\section{Inferring the optimum incidence angle from faceted SiO$_2$ corners}

A parallel Ar$^+$ beam of fixed energy strikes an SiO$_2$ step from above. Its corners carry plane facets of different tilt. The angle $\theta$ is measured between the beam axis and the surface normal, so the flat top has $\theta=0$. The yield $Y(\theta)$ counts SiO$_2$ formula units removed per incident ion and is taken to follow the Yamamura law
\begin{equation}
\frac{Y(\theta)}{Y(0)}=x^{f}\,e^{-S(x-1)},\qquad x=\frac{1}{\cos\theta},
\label{eq:law}
\end{equation}
with the same constants $f>S>0$ for all facets. Redeposition and the impact of reflected ions are left out of the model.

\subsection*{Problem}

The vertical recession $d$ is read at fixed lateral positions that stay on the top or on the same facet throughout the exposure. The following readings were made for this exercise and rounded to whole nanometres.

\begin{center}
\begin{tabular}{lcc}
\hline
Surface & $\theta$ (degrees) & $d$ (nm)\\
\hline
Flat top & 0 & 100\\
Facet 1 & 45 & 150\\
Facet 2 & 75 & 201\\
\hline
\end{tabular}
\end{center}

Each depth has a standard error $\sigma_d=1$ nm, rounding included, and each facet angle has a standard error $\sigma_\theta=0.5^\circ$. All these errors are independent with zero mean; the angle of the top is taken as exact. Find $f$, $S$, the optimum angle and the maximum enhancement, with their standard errors.

\subsection*{From depths to parameters}

Let $J$ be the ion flux through a plane normal to the beam and $n$ the number density of formula units. A facet receives the flux $J\cos\theta$ and recedes along its normal at the speed $J\cos\theta\,Y(\theta)/n$. At a fixed lateral position, its vertical speed is larger by the factor $1/\cos\theta$ and equals $JY(\theta)/n$. For equal exposure times, therefore, $d_i/d_0=Y(\theta_i)/Y(0)$.

With $L_i=\ln(d_i/d_0)$, $a_i=\ln x_i$ and $b_i=x_i-1$, the logarithm of Eq.~\eqref{eq:law} is linear in the unknowns:
\begin{equation}
L_i=a_i f-b_i S,\qquad i=1,2.
\label{eq:linear}
\end{equation}
Elimination gives
\begin{equation}
f=\frac{b_2L_1-b_1L_2}{D},\qquad
S=\frac{a_2L_1-a_1L_2}{D},\qquad
D=a_1b_2-a_2b_1 .
\label{eq:inverse}
\end{equation}
The ratio $a/b=\ln x/(x-1)$ is the mean of $1/t$ over $1\le t\le x$, which falls as $x$ grows. Hence $D>0$ for $x_2>x_1>1$, and the solution is unique. The readings give $f=2.02$ and $S=0.708$, which satisfy $f>S>0$.

\subsection*{Optimum angle and enhancement}

The logarithmic derivative of Eq.~\eqref{eq:law} with respect to $x$ is $f/x-S$. It is positive for $x<f/S$ and negative for $x>f/S$. Since $f/S>1$, there is one maximum, at
\begin{equation}
\cos\theta_{\rm opt}=\frac{S}{f},\qquad
M=\frac{Y(\theta_{\rm opt})}{Y(0)}=\left(\frac{f}{S}\right)^{f}e^{S-f}.
\label{eq:opt}
\end{equation}
The inferred values are $\theta_{\rm opt}=69.4^\circ$ and $M=2.23$.

Where does the maximum lie relative to the two measured facets? The curve shows Eq.~\eqref{eq:law} with the inferred $f=2.02$ and $S=0.708$, and the points show the depth ratios $d_i/d_0$, which it meets by construction. The yield peaks between the facets, closer to facet 2, and falls steeply towards grazing incidence.

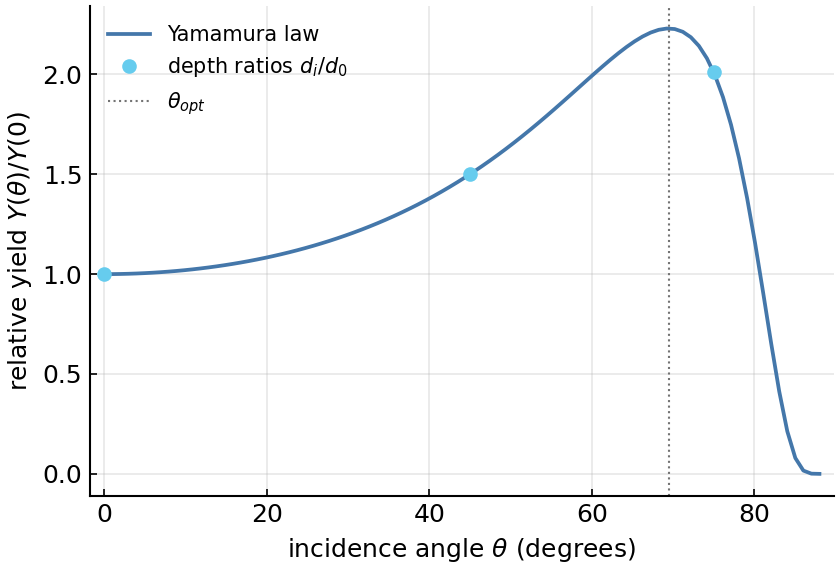

\subsection*{How the errors carry through}

Errors are treated to first order, with angles in radians. Since $dx/d\theta=x\tan\theta$, variation of Eq.~\eqref{eq:linear} gives
\begin{equation}
a_i\,\delta f-b_i\,\delta S=\varepsilon_i,\qquad
\varepsilon_i=\frac{\delta d_i}{d_i}-\frac{\delta d_0}{d_0}-g_i\,\delta\theta_i,
\qquad g_i=(f-Sx_i)\tan\theta_i .
\end{equation}
The factor $g_i$ vanishes at $x_i=f/S$: an angular error at the optimum leaves the predicted yield unchanged to first order. The shared reading $d_0$ correlates the two combined errors:
\begin{equation}
C_{ii}=\frac{\sigma_d^2}{d_i^2}+\frac{\sigma_d^2}{d_0^2}+g_i^2\sigma_\theta^2,
\qquad C_{12}=\frac{\sigma_d^2}{d_0^2},
\end{equation}
where $C_{ij}=\langle\varepsilon_i\varepsilon_j\rangle$. Equation~\eqref{eq:inverse}, with $L_i$ replaced by $\varepsilon_i$, yields $\delta f$ and $\delta S$. Averaging their products gives
\begin{align}
\sigma_f^2&=\frac{b_2^2C_{11}+b_1^2C_{22}-2b_1b_2C_{12}}{D^2},\\
\sigma_S^2&=\frac{a_2^2C_{11}+a_1^2C_{22}-2a_1a_2C_{12}}{D^2},\\
\sigma_{fS}&=\frac{a_2b_2C_{11}+a_1b_1C_{22}-(a_1b_2+a_2b_1)C_{12}}{D^2}.
\end{align}
Here $\sigma_f=0.095$ and $\sigma_S=0.046$, with correlation coefficient $\sigma_{fS}/(\sigma_f\sigma_S)=0.980$.

Variation of Eq.~\eqref{eq:opt} gives
\begin{equation}
\delta\theta_{\rm opt}=\frac{\cos\theta_{\rm opt}\,\delta f-\delta S}{f\sin\theta_{\rm opt}},
\qquad
\frac{\delta M}{M}=\ln\!\left(\frac{f}{S}\right)\delta f-\left(\frac{f}{S}-1\right)\delta S,
\end{equation}
and hence
\begin{align}
\sigma_{\rm opt}^2&=\frac{\cos^2\theta_{\rm opt}\,\sigma_f^2+\sigma_S^2-2\cos\theta_{\rm opt}\,\sigma_{fS}}{f^2\sin^2\theta_{\rm opt}},\\
\frac{\sigma_M^2}{M^2}&=\ln^2\!\left(\frac{f}{S}\right)\sigma_f^2+\left(\frac{f}{S}-1\right)^2\sigma_S^2
-2\ln\!\left(\frac{f}{S}\right)\left(\frac{f}{S}-1\right)\sigma_{fS}.
\end{align}
The standard errors are $\sigma_{\rm opt}=0.44^\circ$ and $\sigma_M=0.053$. Omitting $\sigma_{fS}$ would raise the angular error to $1.7^\circ$. The positive covariance lowers it because a joint rise of $f$ and $S$ partly cancels in their ratio.